# Valley-limited singlet–triplet splitting in a silicon quantum dot

The singlet–triplet splitting $E_T-E_S$ of a dot holding two electrons is the energy of its lowest state of total spin 1 minus the energy of its lowest state of total spin 0. A triplet is symmetric in spin, so the Pauli principle requires it to be antisymmetric in something else. With two valleys available, that can be the orbital motion or the valley coordinate. We derive the energy cost of each choice and show that the splitting equals the valley splitting $E_v$ when the valley choice is the cheaper one. We then calculate the correction from intervalley Coulomb scattering and evaluate everything for a model silicon MOS dot.

## 1. Premises and notation

The interface normal is $z$, and $\mathbf r=(r_x,r_y)$ is the position in the interface plane. The model rests on six premises.

1. **Two valleys.** The electrons are described in the effective-mass approximation, with two conduction-band minima at wave vectors $\pm k_0$ along $z$ and the same in-plane mass $m^*$. The valley states $|+\rangle$ and $|-\rangle$ carry the factors $e^{\pm ik_0z}$. The lattice-periodic parts of the Bloch functions are set to one.

2. **Separable confinement and a shared envelope.** The potential is $V_z(z)+\tfrac12m^*\omega^2r^2$. Both electrons stay in the lowest vertical state, whose real, normalised envelope $\xi(z)$ is the same in both valleys. The single-particle orbital spacing is $\hbar\omega$. The dot radius $\ell$ and the layer thickness $w$ are defined by

$$\ell=\sqrt{\frac{\hbar}{m^*\omega}},\qquad \frac1w=\int\xi^4(z)\,dz .$$

3. **Smooth envelopes.** The envelopes vary slowly on the scale $1/k_0$, which requires $k_0w\gg1$ and $k_0\ell\gg1$. Fourier components of products of envelopes at $2k_0$ and $4k_0$ are set to zero. The potential $V_z$ contains an abrupt interface step, and integrals that contain it are kept.

4. **Coulomb repulsion.** Two electrons a distance $d$ apart have the energy $\kappa/d$, where $\kappa=e^2/(4\pi\varepsilon_r\varepsilon_0)$. The relative permittivity $\varepsilon_r$ is independent of position and wave vector, and there are no image charges.

5. **No spin-dependent forces.** There is no spin–orbit or hyperfine coupling. The magnetic field is zero until Section 8.

6. **Thin layer.** Where a number is needed for the orbital problem, the repulsion is taken in the limit $w\ll\ell$. This premise first enters in Section 6.

In a two-electron ket such as $|+-\rangle$, the first entry belongs to electron 1 and the second to electron 2. The vertical confinement energy is the same constant for all states and is omitted.

## 2. One electron

In the effective-mass model the valleys are coupled by the matrix element of the potential between $\xi e^{ik_0z}$ and $\xi e^{-ik_0z}$. The in-plane potential does not depend on $z$, so its contribution is proportional to $\int\xi^2e^{-2ik_0z}dz$, which vanishes by premise 3. The vertical potential contributes

$$\Delta=\int\xi^2(z)\,V_z(z)\,e^{-2ik_0z}\,dz=|\Delta|e^{i\theta}.$$

Because the confinement is separable, $\Delta$ does not depend on $\mathbf r$. The one-electron Hamiltonian is therefore a sum of an orbital part and a valley part that act on different coordinates:

$$h=h_o+h_v,\qquad h_o=\frac{p^2}{2m^*}+\frac12m^*\omega^2r^2,\qquad h_v=\Delta|+\rangle\langle-|+\Delta^*|-\rangle\langle+| . \tag{1}$$

The eigenvectors of $h_v$ are $(|+\rangle\mp e^{-i\theta}|-\rangle)/\sqrt2$, with eigenvalues $\mp|\Delta|$. We absorb the factor $e^{-i\theta}$ into the definition of $|-\rangle$. The lower valley eigenstate $|a\rangle$ and the upper one $|b\rangle$ are then

$$|a\rangle=\frac{|+\rangle-|-\rangle}{\sqrt2},\qquad |b\rangle=\frac{|+\rangle+|-\rangle}{\sqrt2}. \tag{2}$$

Their energies are $-E_v/2$ and $+E_v/2$, where

$$E_v=2|\Delta|$$

is the valley splitting. Each orbital level of $h_o$ is split by this same amount, and its two members have the same envelope. From here on, an electron "in the lower valley" means one in $|a\rangle$, and an electron "in the upper valley" means one in $|b\rangle$.

## 3. The Coulomb interaction in the valley basis

Let $\boldsymbol\rho=\mathbf r_1-\mathbf r_2$ be the in-plane separation, and label the valleys by $v=\pm1$. Averaging the repulsion over the vertical wave functions gives

$$\langle v_1'v_2'|V|v_1v_2\rangle=\kappa\iint\frac{\xi^2(z_1)\,\xi^2(z_2)\,e^{i(q_1z_1+q_2z_2)}}{\sqrt{\rho^2+(z_1-z_2)^2}}\,dz_1\,dz_2 , \tag{3}$$

where $q_n=(v_n-v_n')k_0$ is $0$ or $\pm2k_0$. Introduce $Z=(z_1+z_2)/2$ and $s=z_1-z_2$. The phase becomes $(q_1+q_2)Z+(q_1-q_2)s/2$, and the denominator does not contain $Z$. There are three cases.

**The total wave vector changes, $q_1+q_2\ne0$.** The integral over $Z$ is a Fourier component of a product of envelopes at $2k_0$ or $4k_0$. It vanishes by premise 3.

**Neither electron changes valley, $q_1=q_2=0$.** The phase is absent, and Eq. (3) becomes

$$W(\rho)=\kappa\iint\frac{\xi^2(z_1)\,\xi^2(z_2)}{\sqrt{\rho^2+(z_1-z_2)^2}}\,dz_1\,dz_2 . \tag{4}$$

This function is positive and falls with $\rho$. Since the envelope is shared, it is the same for all four valley pairs. It is thus proportional to the identity in valley space, and it keeps that form in the basis of Eq. (2).

**The electrons swap opposite valleys, $q_1=-q_2=\pm2k_0$.** The phase is $\pm2k_0s$. It oscillates quickly compared with the envelopes, so by premise 3 we replace $\xi^2(Z+s/2)\,\xi^2(Z-s/2)$ by $\xi^4(Z)$. The integral over $Z$ gives $1/w$, and the integral over $s$ gives a modified Bessel function:

$$\frac{\kappa}{w}\int_{-\infty}^{\infty}\frac{e^{2ik_0s}}{\sqrt{\rho^2+s^2}}\,ds=\frac{2\kappa}{w}K_0(2k_0\rho).$$

This function decays over the distance $1/(2k_0)$, which is short on the scale of the in-plane envelope. It therefore acts as a contact interaction $C\,\delta^2(\boldsymbol\rho)$, whose strength is its integral over the plane. With $\int_0^\infty tK_0(t)\,dt=1$,

$$C=\frac{2\kappa}{w}\,\frac{2\pi}{(2k_0)^2}=\frac{\pi\kappa}{k_0^2w}. \tag{5}$$

Collecting the terms, the two-electron Hamiltonian is $H=H_0+H_x$, with

$$H_0=H_{\rm orb}+h_v(1)+h_v(2),\qquad H_{\rm orb}=h_o(1)+h_o(2)+W(\rho), \tag{6}$$

$$H_x=C\,\delta^2(\boldsymbol\rho)\,X,\qquad X=|+-\rangle\langle-+|\;+\;|-+\rangle\langle+-| . \tag{7}$$

The phase absorbed into $|-\rangle$ occurs once in each ket and once in each bra of $X$, so it cancels. We first solve $H_0$, which contains the long-range repulsion $W$ to all orders, and then treat $H_x$ as a perturbation.

## 4. The orbital problem

In terms of the centre of mass $\mathbf r_c=(\mathbf r_1+\mathbf r_2)/2$ and the separation $\boldsymbol\rho$, with conjugate momenta $\mathbf p_c$ and $\mathbf p_\rho$, the orbital Hamiltonian separates:

$$H_{\rm orb}=\left[\frac{p_c^2}{4m^*}+m^*\omega^2r_c^2\right]+\left[\frac{p_\rho^2}{m^*}+\frac14m^*\omega^2\rho^2+W(\rho)\right].$$

The first bracket is a two-dimensional oscillator of mass $2m^*$ and frequency $\omega$. Its ground energy is $\hbar\omega$, and its excitations cost multiples of $\hbar\omega$.

The second bracket has rotational symmetry, so its eigenfunctions have the form $R(x)e^{iM\varphi}$. Here $\varphi$ is the direction of $\boldsymbol\rho$, $M$ is an integer, and $x=\rho/(\sqrt2\,\ell)$. Measuring energies in units of $\hbar\omega$ and writing $u(x)=W/\hbar\omega$, we obtain

$$\left[-\frac12\left(\frac{d^2}{dx^2}+\frac1x\frac{d}{dx}\right)+\frac{M^2}{2x^2}+\frac{x^2}{2}+u(x)\right]R=\lambda R . \tag{8}$$

Let $\lambda_M$ be the lowest eigenvalue for a given $M$. The term $M^2/(2x^2)$ is positive and grows with $|M|$, so the variational principle gives $\lambda_0<\lambda_1<\lambda_2<\dots$

Exchanging the electrons leaves $\mathbf r_c$ unchanged and turns $\varphi$ into $\varphi+\pi$. The orbital function is multiplied by $(-1)^M$: it is symmetric for even $M$ and antisymmetric for odd $M$. Two conclusions follow.

- The orbital ground state $\Phi_0$ has $M=0$ and is symmetric. Its energy is $E_0=\hbar\omega(1+\lambda_0)$.
- The lowest antisymmetric states $\Phi_{\pm1}$ have $M=\pm1$. Their energy is $E_0+E_{\rm orb}$, where

$$E_{\rm orb}=\hbar\omega\,(\lambda_1-\lambda_0)>0 . \tag{9}$$

The orbital gap $E_{\rm orb}$ is a property of the interacting pair. Without repulsion, $\lambda_M=|M|+1$ and the gap reduces to $\hbar\omega$.

## 5. The Pauli principle and the splitting

The Hamiltonian $H_0$ is a sum of an orbital operator and a valley operator, and it does not contain spin. Its eigenstates can therefore be chosen as products of an orbital, a valley and a spin factor, and their energies add.

The valley operator $h_v(1)+h_v(2)$ has four eigenstates. The states $|aa\rangle$ and $|bb\rangle$ are symmetric under exchange and have the energies $-E_v$ and $+E_v$. The other two have one electron in each valley and energy zero:

$$|{\rm sym}\rangle=\frac{|ab\rangle+|ba\rangle}{\sqrt2},\qquad |{\rm anti}\rangle=\frac{|ab\rangle-|ba\rangle}{\sqrt2}.$$

The spin singlet $(\uparrow\downarrow-\downarrow\uparrow)/\sqrt2$ is antisymmetric. The three triplet states $\uparrow\uparrow$, $(\uparrow\downarrow+\downarrow\uparrow)/\sqrt2$ and $\downarrow\downarrow$ are symmetric.

The complete state must change sign under exchange, so the product of the three exchange signs must be $-1$. For the orbital states $\Phi_0$ and $\Phi_{\pm1}$ this leaves the following combinations, with each exchange sign in parentheses.

| Orbital | Valley | Spin | Energy minus $E_0$ |
|---|---|---|---|
| $\Phi_0$ (+) | $aa$ (+) | singlet (−) | $-E_v$ |
| $\Phi_0$ (+) | sym (+) | singlet (−) | $0$ |
| $\Phi_0$ (+) | $bb$ (+) | singlet (−) | $+E_v$ |
| $\Phi_0$ (+) | anti (−) | triplet (+) | $0$ |
| $\Phi_{\pm1}$ (−) | $aa$ (+) | triplet (+) | $E_{\rm orb}-E_v$ |
| $\Phi_{\pm1}$ (−) | sym (+) | triplet (+) | $E_{\rm orb}$ |
| $\Phi_{\pm1}$ (−) | $bb$ (+) | triplet (+) | $E_{\rm orb}+E_v$ |
| $\Phi_{\pm1}$ (−) | anti (−) | singlet (−) | $E_{\rm orb}$ |

Any other orbital state allows the same valley and spin factors as the listed orbital of the same symmetry, at a higher energy. The table therefore contains the lowest singlet and the lowest triplet.

The lowest singlet is the first row, with both electrons in the lower valley:

$$E_S=E_0-E_v .$$

Two rows compete for the lowest triplet. The *valley triplet*, in the fourth row, keeps the orbital ground state and puts one electron in each valley. Its energy is $E_0$. The *orbital triplet*, in the fifth row, keeps both electrons in the lower valley and excites their relative motion. Its energy is $E_0+E_{\rm orb}-E_v$. Subtracting $E_S$ from the lower of the two gives, for the Hamiltonian $H_0$,

$$E_T-E_S=\min(E_v,\,E_{\rm orb}). \tag{10}$$

For $E_v<E_{\rm orb}$ the splitting is valley-limited. The ground singlet and the spin-down member of the lowest triplet are then

$$|S\rangle=\Phi_0\,|aa\rangle\,\frac{\uparrow\downarrow-\downarrow\uparrow}{\sqrt2},\qquad |T_-\rangle=\Phi_0\,|{\rm anti}\rangle\downarrow\downarrow ,$$

and

$$E_T-E_S=E_v . \tag{11}$$

The Coulomb energy has dropped out because both states contain the same correlated orbital function $\Phi_0$. They have the same kinetic energy, the same confinement energy and the same expectation value of $W$, however strong $W$ is. What remains is the cost of moving one electron from $|a\rangle$ to $|b\rangle$. A change of confinement that leaves $E_v$ fixed therefore leaves Eq. (11) unchanged, as long as $E_{\rm orb}$ stays above $E_v$.

## 6. The size of the orbital gap

To apply Eq. (10) we need $E_{\rm orb}$ in the presence of repulsion. By premise 6, Eq. (4) becomes $W=\kappa/\rho$, so that

$$u(x)=\frac{\gamma}{x},\qquad \gamma=\frac{\kappa}{\sqrt2\,\ell\,\hbar\omega}. \tag{12}$$

The ratio $E_{\rm orb}/\hbar\omega$ is then a function of the single parameter $\gamma$.

### A lower bound in closed form

Let $\langle\dots\rangle_1$ denote an average in the lowest $M=1$ state. The bound takes three steps.

First, use the radial function of that state as a trial function for $M=0$. The two radial operators differ by $1/(2x^2)$, so the variational principle gives $\lambda_0\le\lambda_1-\tfrac12\langle x^{-2}\rangle_1$. The Cauchy–Schwarz inequality gives $\langle x^{-2}\rangle_1\langle x^2\rangle_1\ge1$. Hence

$$\lambda_1-\lambda_0\ge\frac{1}{2\langle x^2\rangle_1}.$$

Second, apply the virial theorem to the potential $x^2/2+\gamma/x$. The mean kinetic energy $t$, including its angular part, satisfies $2t=\langle x^2\rangle_1-\gamma\langle x^{-1}\rangle_1$. Adding the mean potential energy to $t$ gives

$$\lambda_1=\langle x^2\rangle_1+\frac{\gamma}{2}\langle x^{-1}\rangle_1\ge\langle x^2\rangle_1 .$$

Third, use $xe^{-x^2/2}$ as a trial function for $M=1$. Its oscillator energy is 2 and its mean value of $1/x$ is $\sqrt\pi/2$, so $\lambda_1\le2+\gamma\sqrt\pi/2$.

Chaining the three inequalities gives

$$E_{\rm orb}\ge\frac{\hbar\omega}{4+\sqrt\pi\,\gamma}. \tag{13}$$

A valley splitting below the right-hand side is sufficient for the valley-limited case.

### A numerical value

For the gap itself we use the Rayleigh–Ritz method. For $M\ge0$, expand

$$R(x)=x^Me^{-x^2/2}\sum_{j=0}^{N-1}c_jx^j ,$$

and normalise with the weight $2x\,dx$. All the integrals follow from $\int_0^\infty2x^{n+1}e^{-x^2}dx=\Gamma(1+n/2)$. The prefactor $x^Me^{-x^2/2}$ is an oscillator eigenfunction of energy $M+1$. After an integration by parts, the remaining kinetic term is half the weighted integral of the product of the derivatives of $x^i$ and $x^j$. With $n=i+j$, the overlap and Hamiltonian matrices are

$$\mathsf S_{ij}=\Gamma\!\left(M+1+\frac n2\right),$$

$$\mathsf H_{ij}=(M+1)\,\mathsf S_{ij}+\frac{ij}{2}\,\Gamma\!\left(M+\frac n2\right)+\gamma\,\Gamma\!\left(M+\frac{n+1}{2}\right). \tag{14}$$

The middle term is zero when $i$ or $j$ is zero. The lowest eigenvalue of $\mathsf H\mathbf c=\lambda\,\mathsf S\mathbf c$ is the Ritz value of $\lambda_M$. Solving for $M=0$ and $M=1$ gives $E_{\rm orb}$ through Eq. (9).

## 7. The intervalley Coulomb correction

### First-order shifts

In a product state, the expectation value of $H_x$ is an orbital factor times a valley factor. For all states built on $\Phi_0$ the orbital factor is the same energy,

$$E_x=C\,\langle\Phi_0|\delta^2(\boldsymbol\rho)|\Phi_0\rangle\ge0 .$$

We work to first order in $E_x$, taking it to be small compared with $E_v$ and with the orbital excitation energies. The valley triplet is degenerate with the singlet in the second row of the table. Since $H_x$ conserves total spin, it does not mix them, and their shifts are plain expectation values.

To find the valley factors, insert Eq. (2) into the two-electron valley states:

$$|aa\rangle=\tfrac12\big(|++\rangle+|--\rangle-|+-\rangle-|-+\rangle\big),$$

$$|{\rm anti}\rangle=\frac{|+-\rangle-|-+\rangle}{\sqrt2},\qquad |{\rm sym}\rangle=\frac{|++\rangle-|--\rangle}{\sqrt2}.$$

The operator $X$ interchanges $|+-\rangle$ and $|-+\rangle$ and annihilates $|++\rangle$ and $|--\rangle$. Its expectation value is therefore $+\tfrac12$ in $|aa\rangle$, $-1$ in $|{\rm anti}\rangle$ and $0$ in $|{\rm sym}\rangle$. The ground singlet and the valley triplet move to

$$E_S=E_0-E_v+\tfrac12E_x,\qquad E_T=E_0-E_x .$$

The singlet with one electron in each valley stays at $E_0$, so it now lies $E_x$ above the triplet. The orbital triplet does not move, because an antisymmetric orbital function vanishes at $\boldsymbol\rho=0$. The valley triplet thus remains the lowest triplet for $E_v<E_{\rm orb}$, and

$$\boxed{E_T-E_S=E_v-\tfrac32E_x} \tag{15}$$

This is the valley-limited splitting at zero field. It holds under premises 1 to 5, for $E_v<E_{\rm orb}$, to first order in $E_x$.

### The value of $E_x$ and an upper bound

Write the relative part of $\Phi_0$ as $f(x)\,e^{-x^2/2}/\sqrt\pi$, with the normalisation

$$\int_0^\infty f^2(x)\,2xe^{-x^2}dx=1 .$$

Without repulsion $f=1$. The number $\eta=f^2(0)$ is therefore the probability density for the two electrons to meet, relative to its value without repulsion. In the Ritz expansion it is $\eta=c_0^2$, taken from the normalised $M=0$ solution.

Rescaling from $\boldsymbol\rho$ to $\mathbf x$ divides the two-dimensional delta function by $2\ell^2$. Hence $\langle\delta^2(\boldsymbol\rho)\rangle=\eta/(2\pi\ell^2)$, and Eq. (5) gives

$$E_x=\eta\,\frac{\kappa}{2k_0^2w\ell^2}. \tag{16}$$

To bound $\eta$, substitute $R=fe^{-x^2/2}$ into Eq. (8) with $M=0$:

$$\frac{d}{dx}\left(xe^{-x^2}f'\right)=2xe^{-x^2}\,\big[1+u(x)-\lambda_0\big]\,f .$$

The ground state has no node, so we can take $f>0$. The quantity $xe^{-x^2}f'$ vanishes at $x=0$ and at infinity, so the right-hand side integrates to zero. Since $u$ falls with $x$, the square bracket changes sign once, from positive to negative. The quantity $xe^{-x^2}f'$ thus rises from zero and then returns to zero without becoming negative.

It follows that $f$ is smallest at the origin. The weighted mean of $f^2$ is one, so $\eta\le1$, and

$$0\le E_v-(E_T-E_S)\le\frac{3\kappa}{4k_0^2w\ell^2}. \tag{17}$$

The argument used a repulsion that falls with distance, which Eq. (4) provides at any layer thickness. Equation (17) therefore does not require premise 6. It also shows why the correction is small: its bound is the Coulomb scale $\kappa/\ell$ multiplied by $3/4$ and divided by the two large numbers $k_0w$ and $k_0\ell$.

## 8. The singlet–triplet crossing in a magnetic field

Let a field $B$ act on the spins alone, with the same g-factor $g_s$ in both valleys. It adds the energy $g_s\mu_BBm_s$, where $\mu_B$ is the Bohr magneton and $m_s$ is the total spin projection along the field. This term commutes with $H$, so the eigenstates are unchanged.

The singlet has $m_s=0$ and keeps its energy, while $|T_-\rangle$ has $m_s=-1$ and falls by $g_s\mu_BB$. The ground state changes from the singlet to $|T_-\rangle$ at

$$B_c=\frac{E_v-\tfrac32E_x}{g_s\mu_B}. \tag{18}$$

In the valley-limited case, the crossing field thus gives the valley splitting to within the bound of Eq. (17).

## 9. Numerical illustration

Take a silicon MOS dot with $E_v$ = 0.3 meV and $\hbar\omega$ = 5 meV. For the uniform permittivity of premise 4 we use the compiled static value for silicon, $\varepsilon_r$ = 11.7 (Ioffe Institute, at 300 K), and assume that it applies at the temperature of the dot.

The remaining parameters are assumed: an in-plane mass of 0.2 electron masses, $k_0$ = 10 nm⁻¹, $w$ = 3 nm and $g_s$ = 2. The results below are those of this model, with the thin-layer repulsion of premise 6.

**Scales.** The dot radius is $\ell$ = 8.73 nm and the Coulomb constant is $\kappa$ = 123 meV nm. The smoothness parameters of premise 3 are $k_0w$ = 30 and $k_0\ell$ = 87. Equation (12) gives $\gamma$ = 1.99.

**Orbital gap.** The bound of Eq. (13) is 0.664 meV. It exceeds $E_v$, so the dot is valley-limited.

Equation (14) with seven basis functions gives $\lambda_0$ = 3.217 and $\lambda_1$ = 3.558, and hence $E_{\rm orb}$ = 1.709 meV. Six basis functions give 1.709 meV. The repulsion has lowered the gap to 0.34 of the single-particle spacing.

Compared with its value $\hbar\omega$ without repulsion, the Ritz gap $E_{\rm orb}$ is smaller at every confinement in the plot, but it stays above the bound of Eq. (13). The curves vary $\hbar\omega$ at fixed $E_v$ = 0.3 meV, $\varepsilon_r$ = 11.7 and an in-plane mass of 0.2 electron masses. The splitting of Eq. (10) follows $E_{\rm orb}$ in the most weakly confined dots and levels off at $E_v$ once the gap exceeds it, with the model dot at $\hbar\omega$ = 5 meV well inside this plateau.

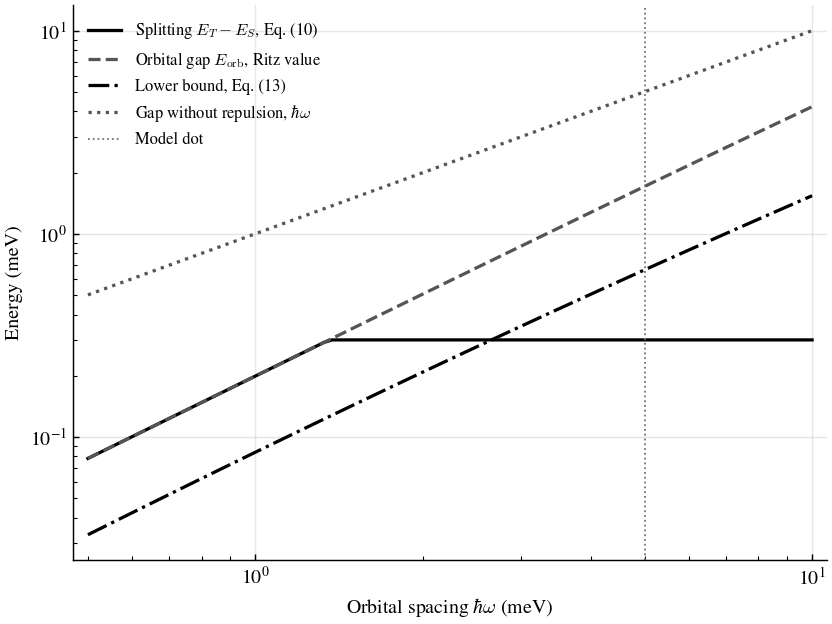

The first radial excitation with $M=0$ costs 9.01 meV, and the first centre-of-mass excitation costs 5 meV. Both lie higher, so $E_{\rm orb}$ is the lowest orbital excitation of the pair. It is 5.7 times the valley splitting. The lowest levels of $H_0$ are as follows.

| Level | Number of states | Energy above the ground state (meV) |
|---|---|---|
| Singlet, both electrons in the lower valley | 1 | 0 |
| Valley triplet and singlet, one electron in each valley | 3 + 1 | 0.30 |
| Singlet, both electrons in the upper valley | 1 | 0.60 |
| Orbital triplet, $M=\pm1$ | 6 | 1.71 |

The repulsion raises $E_0$ by $\hbar\omega(\lambda_0-1)$ = 11.1 meV. This is 37 times $E_v$, and it cancels between the ground singlet and the valley triplet.

**Intervalley correction.** By Eq. (17), the splitting lies below $E_v$ by at most 4.0 μeV, or 1.3 % of $E_v$. The Ritz solution gives $\eta$ = 0.012, so Eq. (16) yields $E_x$ = 0.033 μeV. This is less than a thousandth of $E_v$, which meets the condition for the first-order treatment.

**Result.** Equation (15) gives $E_T-E_S$ = 0.29995 meV at zero field, which is the valley splitting less 0.049 μeV. The lowest triplet has one electron in each valley, and by Eq. (18) its spin-down member becomes the ground state at $B_c$ = 2.59 T.